Is the linear term in 1/τ really radiative?

I have 1/τ against carrier density n at high injection for an as-grown 4H-SiC layer, and for the same layer after carbon-vacancy removal. I fit each data set with 1/τ = A + Bn. I would read A as defects and B as radiative recombination, because Bn corresponds to a rate Bn². But if B is radiative, why should it change when I remove vacancies? Can a defect produce a term that looks exactly like this?

ANSWER

Yes. If a trap captures carriers partly by an Auger process, its contribution to 1/τ has a term linear in n. The coefficient is

B_TAA = Nₜ (aₙcₚ² + aₚcₙ²)/(cₙ + cₚ)².

The five problems below derive it and then separate it from the radiative coefficient.

Conventions: U is the net recombination rate per volume in steady state, and τ = n/U. If your τ comes from a small-signal decay with 1/τ = dU/dn, then U = An + Bn² gives A + 2Bn, and the fitted slope must be halved first.

PROBLEM 1. Recombination through one level

A density Nₜ of traps has two charge states, empty and filled with one electron. An empty trap captures electrons at the rate Kₙn, and a filled trap captures holes at the rate Kₚp. Find U, then take high injection.

Solution. Let f be the filled fraction. For nondegenerate carriers, thermalised within their bands, detailed balance fixes the emission rates: Kₙn₁ per filled trap for electrons and Kₚp₁ per empty trap for holes. Here n₁ and p₁ are the carrier densities when the Fermi level lies at the trap level, with the trap degeneracy ratio set to one. In steady state both net capture rates equal U:

U = NₜKₙ[(1 − f)n − f n₁] = NₜKₚ[f p − (1 − f)p₁].

Solving the second equality for f gives

f = (Kₙn + Kₚp₁) / [Kₙ(n + n₁) + Kₚ(p + p₁)],

and inserting it gives

U = NₜKₙKₚ(np − n₁p₁) / [Kₙ(n + n₁) + Kₚ(p + p₁)].

At high injection, doping and trapped charge are small beside n, so set p = n. Take also n ≫ n₁ and n ≫ p₁. Then

1/τ = U/n = Nₜ KₙKₚ/(Kₙ + Kₚ).

The two capture steps act in series: 1/Kₙ and 1/Kₚ add.

PROBLEM 2. The term linear in density

In trap-assisted Auger capture, the captured carrier gives its energy to a second free carrier. Let

Kₙ = cₙ + aₙn,  Kₚ = cₚ + aₚn.

Find 1/τ to first order in n.

Solution. The second carrier may be an electron or a hole. Since p = n, both options add up in one coefficient, aₙ for electron capture and aₚ for hole capture.

Write g = KₙKₚ/(Kₙ + Kₚ). Its partial derivatives are

∂g/∂Kₙ = Kₚ²/(Kₙ + Kₚ)²,  ∂g/∂Kₚ = Kₙ²/(Kₙ + Kₚ)².

The chain rule, with dKₙ/dn = aₙ and dKₚ/dn = aₚ, gives at the expansion point Kₙ = cₙ, Kₚ = cₚ

g = α + βn + …
α = cₙcₚ/(cₙ + cₚ)
β = (aₙcₚ² + aₚcₙ²)/(cₙ + cₚ)².

Hence 1/τ = Nₜα + B_TAA n with B_TAA = Nₜβ, which is the stated result. The first-order form is accurate when aₙn ≪ cₙ and aₚn ≪ cₚ, while n stays large enough for high injection.

Each Auger coefficient enters β with a weight set by cₙ and cₚ. If cₙ ≪ cₚ, electron capture is the bottleneck, and the weight of aₙ approaches one while that of aₚ approaches zero.

PROBLEM 3. How straight is the line?

Find the remainder after the linear term, without approximation.

Solution. Put g over its denominator cₙ + cₚ + (aₙ + aₚ)n and subtract α + βn. The constant and linear terms of the numerator cancel. The quadratic one leaves

g = α + βn − (aₙcₚ − aₚcₙ)² n² / {(cₙ + cₚ)² [cₙ + cₚ + (aₙ + aₚ)n]}.

The remainder is never positive, so the trap curve lies on or below its initial tangent. It vanishes at every n if aₙ/cₙ = aₚ/cₚ. In that case the trap gives a perfectly straight line, and the shape of 1/τ cannot distinguish it from radiative recombination.

PROBLEM 4. Separating the two contributions

Add a radiative rate B_rad n² and a density-independent background A₀. Vacancy removal lowers the trap density from N_g to N_r and changes nothing else. Recover B_rad from the two measured slopes.

Solution. For either layer,

1/τ = A₀ + B_rad n + Nₜ g(n).

Let S be the slope between two fixed densities n_low and n_high:

S = B_rad + Nₜ [g(n_high) − g(n_low)]/(n_high − n_low).

The bracketed factor is the same for both layers, so S is linear in Nₜ even where g is curved. With r = N_r/N_g, eliminating that factor gives

B_rad = (S_r − r S_g)/(1 − r).

You need the ratio of the trap densities, but none of the capture coefficients.

A third layer that differs from these two only in Nₜ allows a consistency check, because in the linear range the changes of slope and intercept between any two of the layers obey

ΔB/ΔA = β/α = [cₚ(aₙ/cₙ) + cₙ(aₚ/cₚ)]/(cₙ + cₚ),

a weighted mean of aₙ/cₙ and aₚ/cₚ that does not contain Nₜ.

PROBLEM 5. The layer before and after vacancy removal

Apply this to a model 4H-SiC layer at 300 K, with the vacancy treated as the two-state trap above. All of these parameters are assumed:

• cₙ = 10⁻⁷ cm³/s, cₚ = 3 × 10⁻⁷ cm³/s
• aₙ = 10⁻²⁵ cm⁶/s, aₚ = 2 × 10⁻²⁵ cm⁶/s
• N_g = 10¹³ cm⁻³ as grown, N_r = 10¹¹ cm⁻³ after removal
• B_rad = 2 × 10⁻¹³ cm³/s, A₀ = 5 × 10⁴ s⁻¹
• trap level 0.6 eV below the conduction band, effective density of states 2 × 10¹⁹ cm⁻³ in each band

The slopes are taken between n_low = 2 × 10¹⁶ cm⁻³ and n_high = 10¹⁷ cm⁻³.

Solution. First check that emission may be dropped. With the compiled band gap of 3.26 eV (Deguchi 2016; temperature not stated, used here at 300 K), Boltzmann statistics give n₁ = 1.67 × 10⁹ cm⁻³ and p₁ = 4.12 × 10⁻²⁶ cm⁻³. Both are far below n_low.

The trap coefficients are α = 7.50 × 10⁻⁸ cm³/s and β = 6.88 × 10⁻²⁶ cm⁶/s. They give:

As grown
  intercept A₀ + N_gα = 8.00 × 10⁵ s⁻¹
  B_TAA = 6.88 × 10⁻¹³ cm³/s
  initial slope B_rad + B_TAA = 8.88 × 10⁻¹³ cm³/s
  slope S_g from the full g(n) = 8.86 × 10⁻¹³ cm³/s

After vacancy removal
  intercept A₀ + N_rα = 57500 s⁻¹
  B_TAA = 6.87 × 10⁻¹⁵ cm³/s
  initial slope B_rad + B_TAA = 2.07 × 10⁻¹³ cm³/s
  slope S_r from the full g(n) = 2.07 × 10⁻¹³ cm³/s

In the as-grown model layer the trap supplies 77.5 % of the initial slope. After removal it supplies 3.32 %. The radiative coefficient is the same in both.

The initial slope levels off at B_rad for low trap density and approaches B_TAA for high trap density, with the two contributions equal at Nₜ = 2.91 × 10¹² cm⁻³. The plot shows the slope and its two parts against Nₜ, with B_rad and the four capture coefficients held at the values assumed above. The as-grown layer lies above this crossing and the layer after vacancy removal well below it.

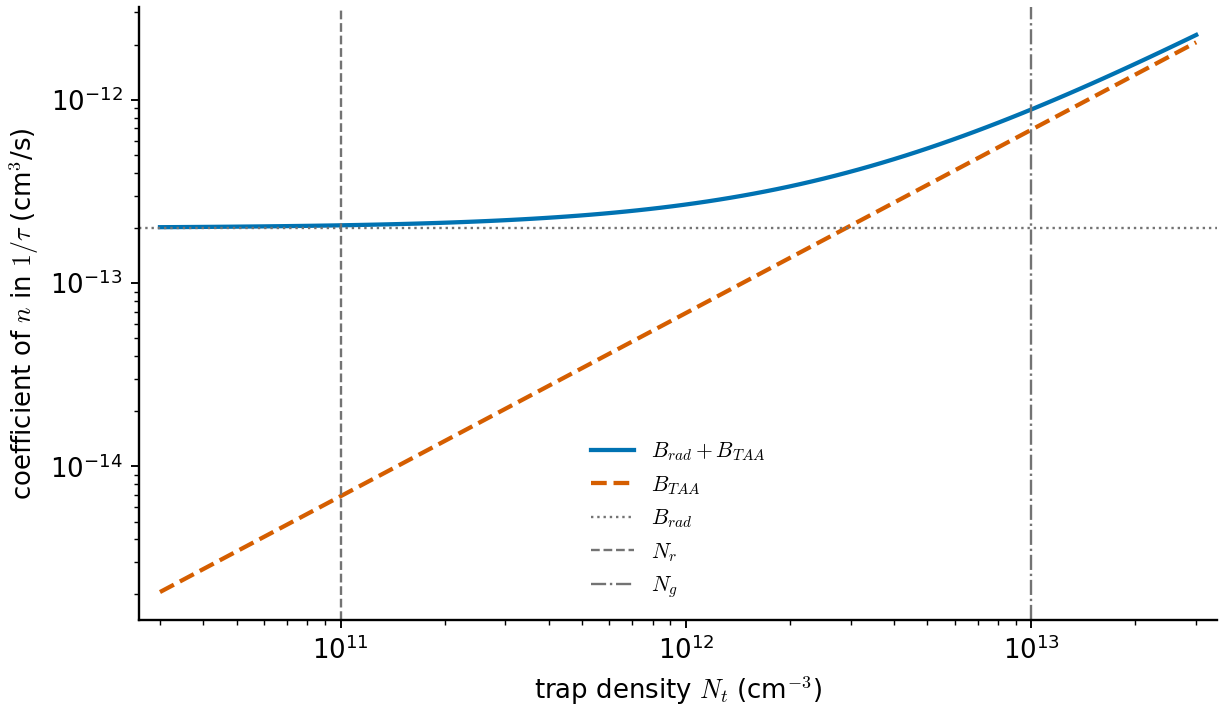

Now treat S_g and S_r as your two fitted slopes. With r = 0.0100, Problem 4 returns

B_rad = (S_r − r S_g)/(1 − r) = 2.00 × 10⁻¹³ cm³/s,

the value put in. Calling all of S_g radiative would overstate B_rad by a factor of 4.43. At n_high in the as-grown layer, it would put the radiative share of recombination at 9.97 %, where the model has 2.25 %.

These figures belong to the model, since they rest on the assumed coefficients. For your own data, use the two fitted slopes and the ratio of vacancy densities. If vacancy removal changes Nₜ alone, the drop in B is the contribution of the removed vacancies. If the remaining background is also independent of n, as A₀ is here, the extrapolation to Nₜ = 0 is the radiative coefficient.